# Szilard engine with measurement error

## Statement

**The engine.** A system with two states $x=0,1$, of energies $E_0$ and $E_1$, is coupled to a heat bath at temperature $T$, and $\beta=1/k_BT$. The bath causes Markovian transitions that obey detailed balance. A controller sets the two energies. A cycle has three stages.

1. At the start $E_0=E_1=0$ and the system is in equilibrium, so each state has probability $1/2$.
2. An instantaneous measurement produces a record $m\in\{0,1\}$ and leaves the state and the energies unchanged. For either value of $x$ the record is wrong with probability $\epsilon$, where $0<\epsilon\le 1/2$.
3. The controller runs a protocol: a time course of the energies that is chosen according to $m$, uses no later observation and ends at $E_0=E_1=0$. The system then returns to equilibrium at these fixed energies.

**Conventions.** Energy exchanged by moving an occupied level is work, and energy exchanged in a transition is heat. The work $W$ is positive when the system delivers it. Work spent on measuring and on resetting the record is not part of $W$. Logarithms are natural, and angle brackets denote the mean over cycles.

**Result.** The mean work per cycle obeys

$$\langle W\rangle\le W_{\max}=k_BT\,I,\qquad I=\ln2+\epsilon\ln\epsilon+(1-\epsilon)\ln(1-\epsilon),\tag{1}$$

where $I$ is the mutual information between state and record. $W_{\max}$ is the least upper bound. It is approached by suddenly raising the state that was not reported above the reported one by

$$\Delta^\ast=k_BT\ln\frac{1-\epsilon}{\epsilon}\tag{2}$$

and then returning the splitting to zero quasistatically. In this limit the work of a single cycle takes two values,

$$W_{\rm right}=k_BT\ln[2(1-\epsilon)],\qquad W_{\rm wrong}=k_BT\ln(2\epsilon),\tag{3}$$

for a right and a wrong record. Since $dI/d\epsilon=-\beta\Delta^\ast$, the bound falls monotonically from $k_BT\ln2$ at $\epsilon\to0$ to zero at $\epsilon=1/2$.

## Values for an electron on two oxide traps

Take as a model one electron that occupies one of two equivalent trap sites in a gate oxide at 300 K, where $k_BT$ = 25.9 meV. The sites lie an assumed distance $d$ = 2 nm apart along the normal of an oxide of assumed thickness $L$ = 10 nm. The field is taken as uniform. A voltage $V$ across the oxide, counted from the value at which the sites are degenerate, then splits the levels by $q_eVd/L$, with $q_e$ the elementary charge. A charge detector supplies the record, which decides the sign of $V$. The splitting (2) requires a voltage of magnitude $V^\ast=\Delta^\ast L/(q_ed)$.

| $\epsilon$ | $I$ | $W_{\max}$ (meV) | $\Delta^\ast$ (meV) | $V^\ast$ (V) |
|---|---|---|---|---|
| 0.01 | 0.637 | 16.5 | 119 | 0.594 |
| 0.1 | 0.368 | 9.52 | 56.8 | 0.284 |
| 0.25 | 0.131 | 3.38 | 28.4 | 0.142 |
| 0.4 | 0.0201 | 0.521 | 10.5 | 0.0524 |

All later numbers refer to this model with $\epsilon$ = 0.1. By (3), a cycle with a right record delivers 15.2 meV and a cycle with a wrong record consumes 41.6 meV. The mean, 9.52 meV, is 53.1 percent of $k_BT\ln2$.

## Notation for both derivations

Let $n=0$ when the system is in the reported state $x=m$, and $n=1$ when it is in the other state. With the splitting $\Delta=E_{1-m}-E_m$, the energy of the system is $E_m+n\Delta$. The term $E_m$ contributes no work over a cycle, because its changes do not depend on $n$ and add up to zero. Hence

$$W=-\int n\,d\Delta,\tag{4}$$

where the integral includes sudden jumps of $\Delta$, during which $n$ stays fixed.

Both records have probability $1/2$. Bayes' theorem therefore gives $P(x|m)=P(m|x)$, and just after the measurement $n$ has the distribution $\rho(0)=1-\epsilon$, $\rho(1)=\epsilon$ for either record. The mutual information is

$$I=\sum_{x,m}P(x,m)\ln\frac{P(x|m)}{P(x)}=\sum_n\rho(n)\ln[2\rho(n)]=\ln2-H(\epsilon),\tag{5}$$

with the binary entropy $H(p)=-p\ln p-(1-p)\ln(1-p)$. This is the expression in (1). In equilibrium at splitting $\Delta$, the probability of $n=1$ is

$$f(\Delta)=\frac{1}{1+e^{\beta\Delta}}.\tag{6}$$

Both derivations are carried out at a fixed record. A bound that holds for each record also holds for the mean over the two.

## First derivation: master equation and entropy balance

### Equation of motion

Let $p(t)$ be the probability of $n=1$, with $p(0)=\epsilon$. The protocol $\Delta(t)$ has duration $\tau$ and is bounded and piecewise smooth, with finitely many jumps. The rates $k_+$ for $0\to1$ and $k_-$ for $1\to0$ are finite and positive, and detailed balance reads $k_+/k_-=e^{-\beta\Delta}$. With $\Gamma=k_++k_-$ this gives $k_+=\Gamma f$, so that

$$\dot p=k_+(1-p)-k_-p=\Gamma\,[f(\Delta)-p].\tag{7}$$

The total rate $\Gamma$ may depend on the splitting and on time. Because the rates are finite, $p$ is continuous across the jumps of $\Delta$. Because it moves toward $f$, it stays strictly between 0 and 1.

### Upper bound

At a fixed record $\Delta(t)$ is a given function, so the mean of (4) follows on replacing $n$ by $p$. Integrate by parts. The boundary terms vanish, since $\Delta=0$ before and after the protocol:

$$\langle W\rangle=-\int p\,d\Delta=\int_0^\tau\Delta\,\dot p\,dt.\tag{8}$$

The last integral is the mean heat taken from the bath. The binary entropy has the derivatives

$$H'(p)=\ln\frac{1-p}{p},\qquad H''(p)=-\frac{1}{p(1-p)}<0,$$

and (6) gives $\beta\Delta=H'(f)$. Insert $\beta\Delta=H'(p)-[H'(p)-H'(f)]$ into (8). The first term integrates to a difference of entropies. With $p_\tau=p(\tau)$, and with (7) used in the second term,

$$\beta\langle W\rangle=H(p_\tau)-H(\epsilon)-\Sigma,\tag{9}$$

$$\Sigma=\int_0^\tau\Gamma\,(f-p)\,[H'(p)-H'(f)]\,dt.\tag{10}$$

The entropy of the system changes by $k_B[H(p_\tau)-H(\epsilon)]$ and that of the bath by $-\langle W\rangle/T$, so $k_B\Sigma$ is the total entropy produced during the protocol.

Since $H'$ decreases strictly, the factors $f-p$ and $H'(p)-H'(f)$ have the same sign, and $\Sigma\ge0$. The concave function $H$ has its maximum $\ln2$ at $p=1/2$. Therefore

$$\beta\langle W\rangle\le\ln2-H(\epsilon)=I,$$

which is the inequality (1).

Equality requires both $p_\tau=1/2$ and $\Sigma=0$. The second condition forces $p=f$, hence $\dot p=0$ throughout and $p_\tau=\epsilon$. For $\epsilon<1/2$ the two conditions conflict, so no protocol of finite duration reaches the bound under (7).

### Approach to the bound

Take $\Gamma$ constant. Let the splitting jump from 0 to a value $\Delta_1$ and return along the ramp $\Delta(t)=\Delta_1(1-t/\tau)$. The jump contributes $-\epsilon\Delta_1$ to the mean work, and the ramp contributes $(\Delta_1/\tau)\int_0^\tau p\,dt$. Equation (7) gives $p=f-\dot p/\Gamma$, so

$$\langle W\rangle=W_{\rm qs}(\Delta_1)-\frac{\Delta_1\,(p_\tau-\epsilon)}{\Gamma\tau},\tag{11}$$

where

$$W_{\rm qs}(\Delta_1)=-\epsilon\Delta_1+\int_0^{\Delta_1}f\,d\Delta=-\epsilon\Delta_1+k_BT\ln\frac{2}{1+e^{-\beta\Delta_1}}.\tag{12}$$

As $|p_\tau-\epsilon|<1$, the last term of (11) vanishes for $\Gamma\tau\to\infty$. Thus $W_{\rm qs}$ is the mean work for a quasistatic return.

Its derivative, $dW_{\rm qs}/d\Delta_1=f(\Delta_1)-\epsilon$, decreases strictly. The maximum therefore lies at $f(\Delta_1)=\epsilon$, which is $\Delta_1=\Delta^\ast$. The best jump makes the distribution left by the measurement the equilibrium distribution of the new levels. At this point $1+e^{-\beta\Delta^\ast}=1/(1-\epsilon)$, and

$$\beta W_{\rm qs}(\Delta^\ast)=-\epsilon\ln\frac{1-\epsilon}{\epsilon}+\ln[2(1-\epsilon)]=I.$$

The bound is thus approached as closely as desired, which proves (1) and (2).

### A different splitting or a finite duration

For an arbitrary jump put $r=f(\Delta_1)$, so that $\beta\Delta_1=\ln[(1-r)/r]$. Equation (12) becomes

$$\beta W_{\rm qs}=I-\left[\epsilon\ln\frac{\epsilon}{r}+(1-\epsilon)\ln\frac{1-\epsilon}{1-r}\right].\tag{13}$$

The loss, in units of $k_BT$, is the relative entropy of the distribution after the measurement with respect to the equilibrium distribution after the jump. For large $\Delta_1$ the cost $\epsilon\Delta_1$ in (12) grows without limit, while the return yields less than $k_BT\ln2$. In the model the quasistatic work turns negative for jumps above 179 meV.

Compared with the quasistatic return (12), the linear ramps (11) of duration 200 ns and 50 ns deliver less work and do best at smaller jumps, as the plot of the mean work against $\Delta_1$ shows for $\epsilon$ = 0.1, $T$ = 300 K and an assumed rate $\Gamma$ = 10⁸ s⁻¹. Only the quasistatic curve touches the bound $W_{\max}$ = 9.52 meV, and it does so only at $\Delta^\ast$ = 56.8 meV.

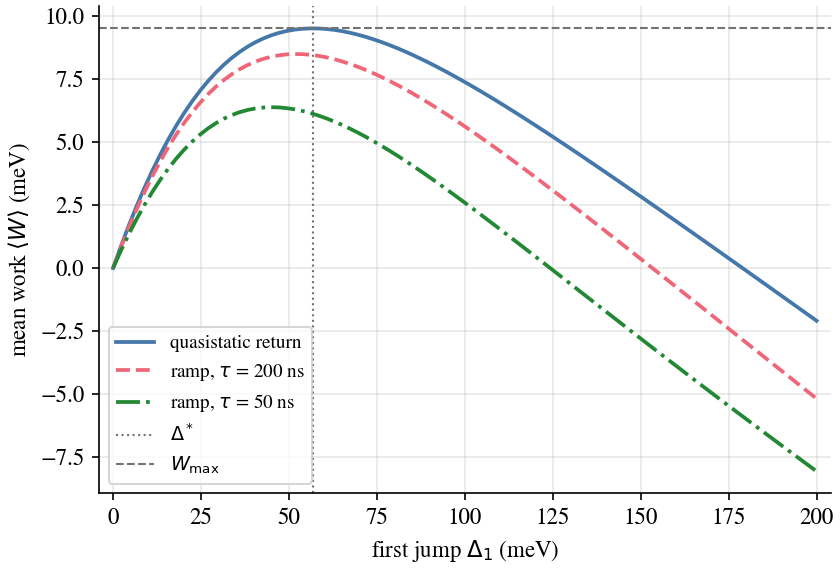

For a ramp of finite duration that starts at $\Delta^\ast$, the solution of (7) is

$$p_\tau=\epsilon\,e^{-\Gamma\tau}+\Gamma\int_0^\tau e^{-\Gamma(\tau-t)}f(\Delta(t))\,dt.$$

This is a weighted mean of values between $\epsilon$ and $1/2$, so (11) gives

$$W_{\max}-\frac{\Delta^\ast\,(1/2-\epsilon)}{\Gamma\tau}\le\langle W\rangle\le W_{\max}.\tag{14}$$

With an assumed total hopping rate $\Gamma$ = 10⁸ s⁻¹, the model gives the following values.

| $\tau$ (ns) | $p_\tau$ | $\langle W\rangle$ from (11) (meV) | Lower bound (14) (meV) |
|---|---|---|---|
| 50 | 0.398 | 6.12 | 4.97 |
| 200 | 0.473 | 8.46 | 8.38 |
| 1000 | 0.495 | 9.29 | 9.29 |

## Second derivation: fluctuation theorem for trajectories

### Trajectories and their weights

Describe the protocol as a sequence of splittings $\Delta_0,\Delta_1,\dots,\Delta_{N+1}$, with $\Delta_0=\Delta_{N+1}=0$. The jump from $\Delta_k$ to $\Delta_{k+1}$ takes place in the state $n_k$. While the splitting is held at $\Delta_k$, for $k=1,\dots,N$, the bath takes the system from $n_{k-1}$ to $n_k$ with probability $M_k(n_k|n_{k-1})$. Each of these transition matrices is required to preserve the Boltzmann weights at its own splitting:

$$\sum_n M_k(n'|n)\,e^{-\beta n\Delta_k}=e^{-\beta n'\Delta_k}.\tag{15}$$

A trajectory $(n_0,\dots,n_N)$ has the probability and, by (4), the work

$$\mathcal P=\rho(n_0)\prod_{k=1}^N M_k(n_k|n_{k-1}),\qquad W=-\sum_{k=0}^N n_k(\Delta_{k+1}-\Delta_k).\tag{16}$$

Assign to it the information $i$ and the deficit $\sigma$,

$$i=\ln[2\rho(n_0)],\qquad\sigma=i-\beta W.\tag{17}$$

By (5), $\langle i\rangle=I$, so $\langle\sigma\rangle=I-\beta\langle W\rangle$.

### The integral identity

In the sum of $\mathcal P\,e^{\beta W-i}$ over all trajectories, the factor $e^{-i}$ turns $\rho(n_0)$ into $1/2$ for both initial states. Carry out the remaining sum in time order.

Suppose that the weight accumulated before the jump from $\Delta_k$ to $\Delta_{k+1}$ is $\tfrac12e^{-\beta n_k\Delta_k}$. This holds for $k=0$, since $\Delta_0=0$. The jump multiplies the weight by its share of $e^{\beta W}$:

$$\tfrac12e^{-\beta n_k\Delta_k}\,e^{-\beta n_k(\Delta_{k+1}-\Delta_k)}=\tfrac12e^{-\beta n_k\Delta_{k+1}}.$$

Multiplication by $M_{k+1}(n_{k+1}|n_k)$ and summation over $n_k$ give $\tfrac12e^{-\beta n_{k+1}\Delta_{k+1}}$, by (15). The supposed form therefore holds at every step. After the last jump the splitting is zero and each of the two states has weight $1/2$. Their sum is

$$\left\langle e^{\beta W-i}\right\rangle=\left\langle e^{-\sigma}\right\rangle=1.\tag{18}$$

This is the Sagawa–Ueda identity for a cyclic protocol.

### Upper bound and work of single cycles

Equation (18) allows the mean deficit to be written as

$$I-\beta\langle W\rangle=\langle\sigma\rangle=\left\langle e^{-\sigma}-1+\sigma\right\rangle.\tag{19}$$

The function $e^{-\sigma}-1+\sigma$ is strictly convex and has its minimum, zero, at $\sigma=0$. The right side is therefore non-negative, which proves the inequality (1).

Outside any interval around $\sigma=0$ the same function exceeds a positive constant. If the mean work of a sequence of protocols tends to $k_BTI$, the probability of finding $\sigma$ outside that interval must then tend to zero. Hence $W$ converges in probability to $k_BT\,i$. Inserting $n_0=0$ and $n_0=1$ into (17) gives the two values (3), which thus hold for every sequence of protocols that approaches the bound.

### The size of the first jump

Consider protocols in which every hold relaxes the system completely, so that $M_k(1|n)=f(\Delta_k)$ for both values of $n$. This choice satisfies (15) and makes $n_0,\dots,n_N$ independent. Write $W=-n_0\Delta_1+R$, where the work $R$ of all later jumps is independent of $n_0$. With the abbreviation (2), the information is $i=\ln[2(1-\epsilon)]-n_0\beta\Delta^\ast$, and

$$\sigma=\ln[2(1-\epsilon)]+n_0\,\beta(\Delta_1-\Delta^\ast)-\beta R.\tag{20}$$

The distributions of $\sigma$ for right and wrong records are copies of each other, shifted by $\beta(\Delta_1-\Delta^\ast)$. Both kinds of record have non-zero probability, so both distributions must contract to $\sigma=0$ as the bound is approached. The shift must then vanish, and this fixes the first jump at $\Delta_1=\Delta^\ast$.

### Approach to the bound

Return from $\Delta^\ast$ to zero in $N$ equal steps $\delta=\Delta^\ast/N$. Then $\Delta_k=(N+1-k)\delta$ and $R=\delta\sum_{k=1}^N n_k$, where $n_k$ has the mean $f_k=f(\Delta_k)$. By (20), $\sigma-\langle\sigma\rangle=-\beta(R-\langle R\rangle)$. Insert this into (18), take the logarithm and use the independence of the $n_k$:

$$\langle\sigma\rangle=\ln\left\langle e^{\beta(R-\langle R\rangle)}\right\rangle=\sum_{k=1}^N K_k(\beta\delta),$$

$$K_k(s)=\ln\left(1-f_k+f_ke^s\right)-f_ks.$$

Each function satisfies $K_k(0)=K_k'(0)=0$. Its second derivative is $K_k''=g(1-g)$, with $g=f_ke^s/(1-f_k+f_ke^s)$, and so cannot exceed $1/4$. Taylor's theorem gives $K_k(s)\le s^2/8$. Adding the $N$ terms yields

$$W_{\max}-\frac{\beta(\Delta^\ast)^2}{8N}\le\langle W\rangle\le W_{\max}.\tag{21}$$

For $N\to\infty$ the return is quasistatic and the mean work tends to $W_{\max}$. This completes the second proof of (1) and (2).

At finite $N$ the mean of (16) is $\langle W\rangle=-\epsilon\Delta^\ast+\delta\sum_{j=1}^N f(j\delta)$, which gives the following values for the model.

| $N$ | $\langle W\rangle$ (meV) | Lower bound (21) (meV) |
|---|---|---|
| 4 | 6.78 | 5.61 |
| 8 | 8.12 | 7.57 |
| 16 | 8.81 | 8.54 |

## What each route assumes

**Premises of both.** There is one bath at a fixed temperature and one measurement per cycle, and the measurement does not disturb the system. Equal initial probabilities and a symmetric error give the same distribution $\rho$ for both records, and with it the form (5) of $I$. The protocol is fixed once the record is known, which permits the averaging in (8) and the summation in time order that leads to (18). The levels end where they began, which removes the boundary terms in (8) and makes the final weights in (18) add up to one. The controller can change the splitting without changing the state.

**The master-equation route.** This route assumes continuous time and the rate equation (7), with finite rates that obey detailed balance at the instantaneous splitting. The bound needs no particular dependence of $\Gamma$ on splitting or time. A constant $\Gamma$ is an added premise of the ramp formulas (11) and (14). The second law is not a premise, since $\Sigma\ge0$ follows from (10). The route works with the mean occupation and yields the mean work, the loss (13) from a different splitting and the loss at finite duration.

**The trajectory route.** This route assumes a finite sequence of jumps and holds, with Markovian transition matrices that satisfy (15). It needs no rate equation and no time scale. For two states, (15) is equivalent to $M_k(1|0)=M_k(0|1)\,e^{-\beta\Delta_k}$, and its solutions are

$$M_k(n'|n)=\lambda_k\,\delta_{n'n}+(1-\lambda_k)\,\pi_k(n').$$

Here $\delta_{n'n}$ is the Kronecker symbol, $\pi_k(1)=f_k$, $\pi_k(0)=1-f_k$, and $\lambda_k$ is any number that leaves the entries non-negative. A hold of length $t$ under (7) at constant $\Gamma$ gives $\lambda_k=e^{-\Gamma t}>0$. Condition (15) also admits negative values, such as $\lambda_k=-1$ at zero splitting, which exchanges the two states. The second proof of the bound therefore covers steps that (7) does not generate. Complete relaxation, $\lambda_k=0$, is an added premise of (20) and (21). The route works with the distribution of the work and so yields the single-cycle values (3).

**The error-free limit.** The identity (18) needs $\epsilon>0$, because both initial states must contribute the weight $1/2$. At $\epsilon=0$ the trajectories with $n_0=1$ are absent: a protocol that leaves the levels at rest has $W=0$ and $i=\ln2$, so that $\langle e^{-\sigma}\rangle=1/2$. The inequality (1) extends to $\epsilon=0$ on either route, since the mean work of a fixed protocol and $I$ are both continuous in $\epsilon$. Equation (12) then gives $W_{\rm qs}=k_BT\ln[2/(1+e^{-\beta\Delta_1})]$, which tends to $k_BT\ln2$ as $\Delta_1\to\infty$.